Clebsch–Gordan coefficients with one small momentum: the Brussaard–Tolhoek limit

1. Premises and conventions

I couple an angular momentum J₁, with quantum number j₁, to an angular momentum K, with quantum number k, and write J = J₁ + K, with quantum numbers j and m. Angular momenta are in units of ħ, and J₁ commutes with K. I want the coefficient ⟨j₁ m−q, k q | j m⟩ when j₁ grows at fixed k.

I use the Condon–Shortley phases. The ladder operators of each angular momentum act as

J₊|j m⟩ = a(j,m)|j m+1⟩,  J₋|j m+1⟩ = a(j,m)|j m⟩,
a(j,m) = √[(j−m)(j+m+1)] = √[(j+½)² − (m+½)²].  (1)

The coupling coefficients are real, and the sign of each multiplet is fixed by

⟨j₁ j₁, k j−j₁ | j j⟩ > 0.  (2)

A coefficient with a projection outside its allowed range is zero. Rotations are active, and the reduced rotation matrix is

d^k_(q,ν)(θ) = ⟨k q| exp(−iθK_y) |k ν⟩.  (3)

I write B(n,r) for the binomial coefficient and define

Δ = j − j₁,  L = j + ½,  cos θ = m/L,  0 < θ < π.  (4)

Since j(j+1) = L² − ¼, the length of J is L up to a relative correction of order 1/L², and θ is the polar angle of a vector of length L with projection m.

The limit is L → ∞ with k and Δ fixed and with θ confined to a closed interval that excludes 0 and π. For large L this gives L(1 − |cos θ|) ≥ k + Δ + ½, which is the same as

|m| + k ≤ j₁.  (5)

Under (5) all 2k+1 product states |q⟩ = |j₁ m−q⟩|k q⟩, with q = −k, …, k, exist. They span the space of total projection m, whose dimension therefore stays fixed as L grows. The coefficients I want are the components

c_q = ⟨j₁ m−q, k q | j m⟩

of one real unit vector c in this space.

2. The coefficients as an eigenvector

I start from the operator

W = J² − J₁² − K² = 2J₁z K_z + J₁₊K₋ + J₁₋K₊.

The state |j m⟩ is an eigenstate of W with eigenvalue j(j+1) − j₁(j₁+1) − k(k+1). With j + ½ = L and j₁ + ½ = L − Δ, this eigenvalue is

L² − (L−Δ)² − k(k+1) = 2LΔ − Δ² − k(k+1).

In the basis |q⟩ the first term of W is diagonal. The term J₁₋K₊ raises q by one, and J₁₊K₋ is its transpose. Writing p = q + ½ and using (1), I find

⟨q|W|q⟩ = 2(m−q)q,
⟨q+1|W|q⟩ = a(j₁, m−q−1) a(k,q) = √[(L−Δ)² − (m−p)²] a(k,q).

These elements grow in proportion to L, so I divide by 2L. The matrix M = W/(2L) is real, symmetric and tridiagonal, with

M_(q,q) = q cos θ − q²/L,
M_(q+1,q) = ½ s_q a(k,q),
s_q = √[(1 − Δ/L)² − (cos θ − p/L)²].  (6)

The vector c satisfies

Mc = λc,  λ = Δ − [Δ² + k(k+1)]/(2L).  (7)

No limit has been taken in (6) and (7).

3. The limiting matrix

As L → ∞, the diagonal elements tend to q cos θ, the factor s_q tends to sin θ, and λ tends to Δ. The numbers q are the diagonal elements of K_z, and the numbers ½a(k,q) are the off-diagonal elements of K_x = (K₊ + K₋)/2. The limiting matrix is therefore

M₀ = K_z cos θ + K_x sin θ.  (8)

This is the component of K along the unit vector n = (sin θ, 0, cos θ).

To diagonalise it I put U = exp(−iθK_y) and differentiate UK_zU⁻¹ and UK_xU⁻¹ with respect to θ. The commutators [K_y, K_z] = iK_x and [K_y, K_x] = −iK_z show that the derivative of the first is the second, and that the derivative of the second is minus the first. With the initial values K_z and K_x, the solution is

UK_zU⁻¹ = K_z cos θ + K_x sin θ = M₀.

The eigenvalues of M₀ are thus ν = −k, …, k, each simple and separated from its neighbours by 1. Its orthonormal eigenvectors are v_ν = U|k ν⟩. By (3) their components are d^k_(q,ν)(θ), and they are real because −iK_y is a real matrix. The candidate for the limit of c is v_Δ. I still have to show that c approaches it, and with which sign.

4. Convergence of the eigenvector

Expanding the squares in (6) gives

s_q² − sin²θ = −2(Δ − p cos θ)/L + (Δ² − p²)/L².

Both |Δ| and |p| are at most k, so the right side is at most 4k/L + k²/L² in magnitude. Dividing by s_q + sin θ, which is at least sin θ, I obtain

|s_q − sin θ| ≤ k(4 + k/L)/(L sin θ).

The norm of a real symmetric matrix does not exceed its largest row sum of absolute values. A row of M − M₀ has one diagonal element, of magnitude at most k²/L, and at most two off-diagonal elements, in which a(k,q) ≤ k + ½. Hence

‖M − M₀‖ ≤ k²/L + (k + ½) k(4 + k/L)/(L sin θ).

From (7), |λ − Δ| ≤ k(2k+1)/(2L), and also

(M₀ − Δ)c = (M₀ − M)c + (λ − Δ)c.

Since c is a unit vector, the triangle inequality gives

‖(M₀ − Δ)c‖ ≤ ε,
ε = k(4k+1)/(2L) + k(2k+1)(4 + k/L)/(2L sin θ).  (9)

Now I expand c = Σ b_ν v_ν, with real b_ν and Σ b_ν² = 1. Every ν other than Δ has (ν − Δ)² ≥ 1, so

ε² ≥ Σ (ν − Δ)² b_ν² ≥ 1 − b_Δ².

Let σ = ±1 be the sign of b_Δ. Because |b_Δ| ≥ b_Δ²,

‖c − σv_Δ‖² = 2(1 − |b_Δ|) ≤ 2(1 − b_Δ²) ≤ 2ε².  (10)

So c lies within √2 ε of either v_Δ or −v_Δ, and ε is of order 1/L.

5. The sign

One component of known sign in each vector decides σ. I choose q = −k and abbreviate C(m₁,q) = ⟨j₁ m₁, k q | j m₁+q⟩.

First I take the matrix element of J₋ = J₁₋ + K₋ between ⟨j₁ j₁, k q| and |j m+1⟩, with m = j₁ + q. Acting to the left, J₁₋ gives zero, because there is no state above m₁ = j₁. What remains is

a(j,m) C(j₁,q) = a(k,q) C(j₁,q+1).

For −k ≤ q < Δ both ladder factors are positive. Convention (2) says that C(j₁,Δ) > 0, so stepping down in q gives C(j₁,−k) > 0.

Next I take the matrix element of J₊ = J₁₊ + K₊ between ⟨j₁ m₁+1, k −k| and |j m⟩, with m = m₁ − k. Acting to the left, K₊ gives zero, because there is no state below q = −k. What remains is

a(j,m) C(m₁+1,−k) = a(j₁,m₁) C(m₁,−k).

Both ladder factors are positive as I step down from m₁ + 1 = j₁ through the range allowed by (5). The positive sign is passed on at each step, and therefore c_(−k) > 0.

For the rotation matrix I build the momentum k from 2k spins ½. The state |k ν⟩ is the sum of the B(2k,k+ν) product states with k+ν spins up, divided by √B(2k,k+ν); these symmetric states obey (1). The rotation U acts on each spin as

|↑⟩ → cos(θ/2)|↑⟩ + sin(θ/2)|↓⟩,
|↓⟩ → −sin(θ/2)|↑⟩ + cos(θ/2)|↓⟩.

The state |k −k⟩ has all spins down. In its overlap with U|k ν⟩, each spin that was up contributes sin(θ/2) and each spin that was down contributes cos(θ/2). Adding the equal terms gives

d^k_(−k,ν)(θ) = √B(2k,k+ν) [sin(θ/2)]^(k+ν) [cos(θ/2)]^(k−ν).  (11)

Rotating the state with all spins up and projecting on |k q⟩ gives, in the same way,

d^k_(q,k)(θ) = √B(2k,k+q) [cos(θ/2)]^(k+q) [sin(θ/2)]^(k−q).  (12)

Expression (11) is positive for 0 < θ < π. If σ were −1, the component q = −k alone would make ‖c − σv_Δ‖ larger than d^k_(−k,Δ)(θ). That contradicts (10) as soon as √2 ε ≤ d^k_(−k,Δ)(θ). On my closed interval of θ, expression (11) has a positive minimum while ε tends uniformly to zero, so σ = +1 for all sufficiently large L.

I have reached the Brussaard–Tolhoek limit:

⟨j₁ m−q, k q | j m⟩ = d^k_(q,j−j₁)(θ) + O(1/L),  cos θ = m/(j + ½).  (13)

The error is at most √2 ε whenever (5) holds and √2 ε ≤ d^k_(−k,Δ)(θ). By (8), the coefficient is in the limit the amplitude for K to have projection q on z when it has projection j − j₁ on the direction n.

6. Sums over m

Replacing j + ½ in (4) by j or by j₁ + ½ changes θ by order 1/L and leaves the limit (13) unchanged. I keep j + ½ because the 2j+1 values of u = m/L are then the midpoints of 2j+1 cells of width 1/L that fill the interval from −1 to 1.

Let f_m be a product of squared coupling coefficients, and let f(u) be the corresponding product of squared d functions. Both lie between 0 and 1. The end regions |u| > 1 − δ therefore contribute at most δ + O(1/L) to the average over m. In the remaining region (13) holds uniformly, and the sum is a midpoint Riemann sum. Letting first L → ∞ and then δ → 0, I get

[1/(2j+1)] Σ_m f_m → ½ ∫ f(u) du, integrated from −1 to 1.  (14)

Thus the polar directions excluded from (13) do not affect the limit of these averages. I denote the right side of (14) by ⟨f⟩, so that ⟨u²⟩ = 1/3, ⟨u⁴⟩ = 1/5 and ⟨u⁶⟩ = 1/7.

7. The direction of a transition dipole

For a spherical tensor operator of rank k, the Wigner–Eckart theorem gives

⟨j m| T^k_q |j₁ m−q⟩ = T ⟨j₁ m−q, k q | j m⟩,  (15)

where the reduced element T is independent of m and q. I take j to be the upper level and j₁ the lower one. For the electric dipole μ the rank is 1, and Δ = −1, 0, +1 define the P, Q and R branches.

The spherical components are μ_q = e_q·μ, with e₀ = z and e_(±1) = ∓(x ± iy)/√2. Here x, y, z are the laboratory unit vectors, and the dot product involves no complex conjugation.

For k = 1 the eigenvalues of K_y are 0 and ±1, so K_y³ = K_y. The exponential series then sums to U = 1 − iK_y sin θ − K_y²(1 − cos θ), whose elements are

d¹_(0,0) = cos θ,
d¹_(±1,0) = ∓(sin θ)/√2,
d¹_(0,±1) = ±(sin θ)/√2,
d¹_(1,1) = d¹_(−1,−1) = (1 + cos θ)/2,
d¹_(1,−1) = d¹_(−1,1) = (1 − cos θ)/2.  (16)

I attach a right-handed frame to the direction n of J, with x′ = (cos θ, 0, −sin θ), y′ = y and z′ = n. Its spherical vectors are e′₀ = n and e′_(±1) = ∓(x′ ± iy′)/√2. Forming the nine dot products and comparing them with (16), I find

d¹_(q,Δ)(θ) = e_q·(e′_Δ)*.  (17)

By (13), (15) and (17), the three dipole matrix elements tend to the spherical components of a single vector, T(e′_Δ)*. Turning the frame about z through an angle φ multiplies component q by exp(iqφ), so the intensities do not depend on the azimuth chosen for n.

A matrix element with the upper state on the left carries the time factor exp(iωt), where ω > 0 is the transition frequency. The phase of T shifts the origin of time, and I drop it. The real oscillating dipole is then proportional to the real part of (e′_Δ)* exp(iωt), which is

Q branch:  n cos ωt,
R branch:  −(x′ cos ωt + y′ sin ωt)/√2,
P branch:  (x′ cos ωt − y′ sin ωt)/√2.

In the limit, a Q-branch dipole oscillates along J. The P and R dipoles rotate in the plane normal to J, the R dipole in the positive sense about J and the P dipole in the opposite sense.

8. Limiting fluorescence polarisations

I take the sublevels of the initial level j₁ to be equally populated, without coherence. Light polarised along z excites a single upper level j = j₁ + Δ, weakly enough for first-order perturbation theory to apply. The upper state is not reoriented before it emits. I observe along y the emission to a single level j₂ = j − Δ′, and define the polarisation

Π = (I∥ − I⊥)/(I∥ + I⊥),

where I∥ and I⊥ are the intensities polarised along z and x.

Absorption with q = 0 conserves m and creates no coherence between sublevels. By (15), the population of the upper sublevel m is proportional to ⟨j₁ m, 1 0 | j m⟩². By (13) and (16), this tends to

w_Δ(u) = u² for Q,  w_Δ(u) = (1 − u²)/2 for P and R.

In each case ⟨w_Δ⟩ = 1/3.

The emission amplitudes are the complex conjugates of (15), with j₂ in place of j₁. They involve the same angle θ, because (4) defines θ from the upper level. Emission polarised along z thus has the limiting weight w_Δ′(u).

For polarisation along x I use μ_x = (μ₋₁ − μ₊₁)/√2. The two terms lead to different final sublevels, so their intensities add. The squared coefficients for q = −1, 0, 1 sum to 1, since |j m⟩ is normalised, and the weight is therefore (1 − w_Δ′)/2. Averaging with (14) and dropping a common factor, I have

I∥ = ⟨w_Δ w_Δ′⟩,  I⊥ = (1/3 − I∥)/2.

For Q in both steps,

I∥ = ⟨u⁴⟩ = 1/5,  I⊥ = 1/15,  Π = 1/2.

For P or R in both steps, in any of the four combinations,

I∥ = ⟨(1 − u²)²⟩/4 = 2/15,  I⊥ = 1/10,  Π = 1/7.

For Q in one step and P or R in the other, in either order,

I∥ = ⟨u²(1 − u²)⟩/2 = 1/15,  I⊥ = 2/15,  Π = −1/3.

9. Illustration: Raman S-branch alignment of N₂ at J = 20

I model N₂ as a linear rotor whose rotation is coupled to no electronic or nuclear spin. This is an assumption, and the results below are those of the model. The initial rotational quantum number, J in spectroscopic notation, is my j₁ = 20, with equally populated sublevels and no coherence. The S branch has Δ = 2, so j = 22 and L = 22.5.

I take the pump and Stokes fields to be polarised along z, and their effective coupling to be proportional to the component α_zz of a symmetric polarisability tensor. This component is the sum of a scalar and a rank-2 operator with q = 0. The scalar cannot change the rotational quantum number, so the transition has k = 2 and q = 0. I assume a nonzero reduced element and weak transfer, so that the population of the upper sublevel m is proportional to c₀². The reduced element cancels from the normalised distribution, and no molecular constant is needed.

Equations (12) and (13) give

c₀ → d²_(0,2)(θ) = √6 cos²(θ/2) sin²(θ/2) = √(3/8) sin²θ.  (18)

The limiting distribution is proportional to sin⁴θ = (1 − u²)², which peaks where J is perpendicular to the fields. I measure the alignment by A, the population average of 3m²/[j(j+1)] − 1, which vanishes for equal populations. By (14), the weighted mean of u² is

⟨u²(1 − u²)²⟩/⟨(1 − u²)²⟩ = (1/3 − 2/5 + 1/7)/(1 − 2/3 + 1/5) = 1/7,

so A tends to 3/7 − 1 = −4/7.

At this L the smallest value of ε in (9), reached at θ = π/2, is 1.31. Since this exceeds 1, I find the error of (18) directly from the coefficient at finite j.

For j = j₁ + k, the state |j m⟩ is the symmetric state of all 2j spins ½. Its overlap with |j₁ m−q⟩|k q⟩ follows from counting the product states the two have in common:

c_q² = B(2j₁, j₁+m−q) B(2k, k+q)/B(2j, j+m),  c_q > 0.

Setting k = 2, q = 0 and j₁ = j − 2 and cancelling factorials, I get

c₀² = B(j+m,2) B(j−m,2)/B(2j,4)
  = 3(j² − m²)[(j−1)² − m²]/[2j(j−1)(2j−1)(2j−3)].  (19)

I substitute j = L − ½ and m = L cos θ. To first order in 1/L, the two factors containing m become L²(sin²θ − 1/L) and L²(sin²θ − 3/L), and the denominator becomes 8L⁴(1 − 5/L). Taking the square root gives

c₀ = √(3/8) [sin²θ + (5 sin²θ − 4)/(2L)] + O(1/L²).  (20)

For sublevels that satisfy (5), the three expressions have the following values, which are even in m.

m    cos θ    finite j (19)    limit (18)    with 1/L term (20)
0    0    0.6270    0.6124    0.6260
5    0.222    0.5930    0.5821    0.5924
10    0.444    0.4911    0.4914    0.4916
15    0.667    0.3210    0.3402    0.3236
18    0.800    0.1857    0.2205    0.1905

The 1/L term changes sign at sin²θ = 4/5, that is at |m| = L/√5 = 10.1. In agreement with this, the coefficient lies above its limit at m = 0 and 5, and below it at m = 15 and 18.

The finite-j coefficient (19) falls more steeply with m than its limit (18) and crosses it close to m = L/√5, while the curve with the 1/L term (20) nearly coincides with it. I plot the three expressions for j₁ = 20 and j = 22, treating m as continuous over the non-negative values allowed by (5). The steeper fall means that the excited population is more concentrated at small |m| than the limit predicts.

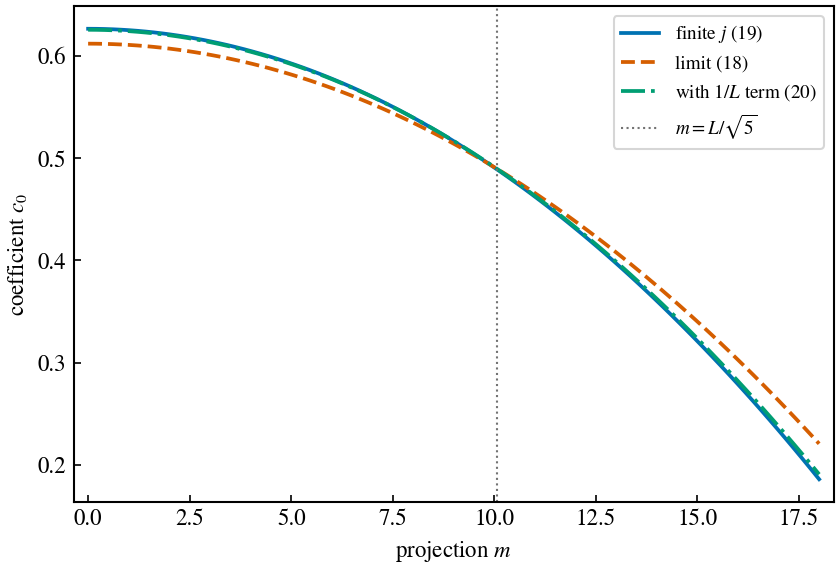

To sum (19) over m I use the identity

Σ_m B(j+m,r) B(j−m,r) = B(2j+1, 2r+1).

It counts the ways of choosing 2r+1 objects from a row of 2j+1, sorted by the position of the middle chosen object, which has j+m objects before it and j−m after it. With r = 2, the weights B(j+m,2) B(j−m,2) sum to B(2j+1,5).

Multiplying a weight by (j+m−2)(j−m−2) = (j−2)² − m² turns it into 9B(j+m,3) B(j−m,3). The identity with r = 3 then gives the population average of (j−2)² − m² as

9B(2j+1,7)/B(2j+1,5) = 3(j−2)(2j−5)/7.

The population average of m² is therefore (j−2)² − 3(j−2)(2j−5)/7 = (j−2)(j+1)/7, and

A = 3(j−2)/(7j) − 1 = −(4/7)[1 + 3/(2j)].  (21)

For the transition from J = 20 to J = 22, equation (21) gives A = -0.610, against the Brussaard–Tolhoek value −4/7 = -0.571. The alignment of the Raman-excited rotors exceeds its limiting value in magnitude by the fraction 3/(2j), which is 6.8 percent.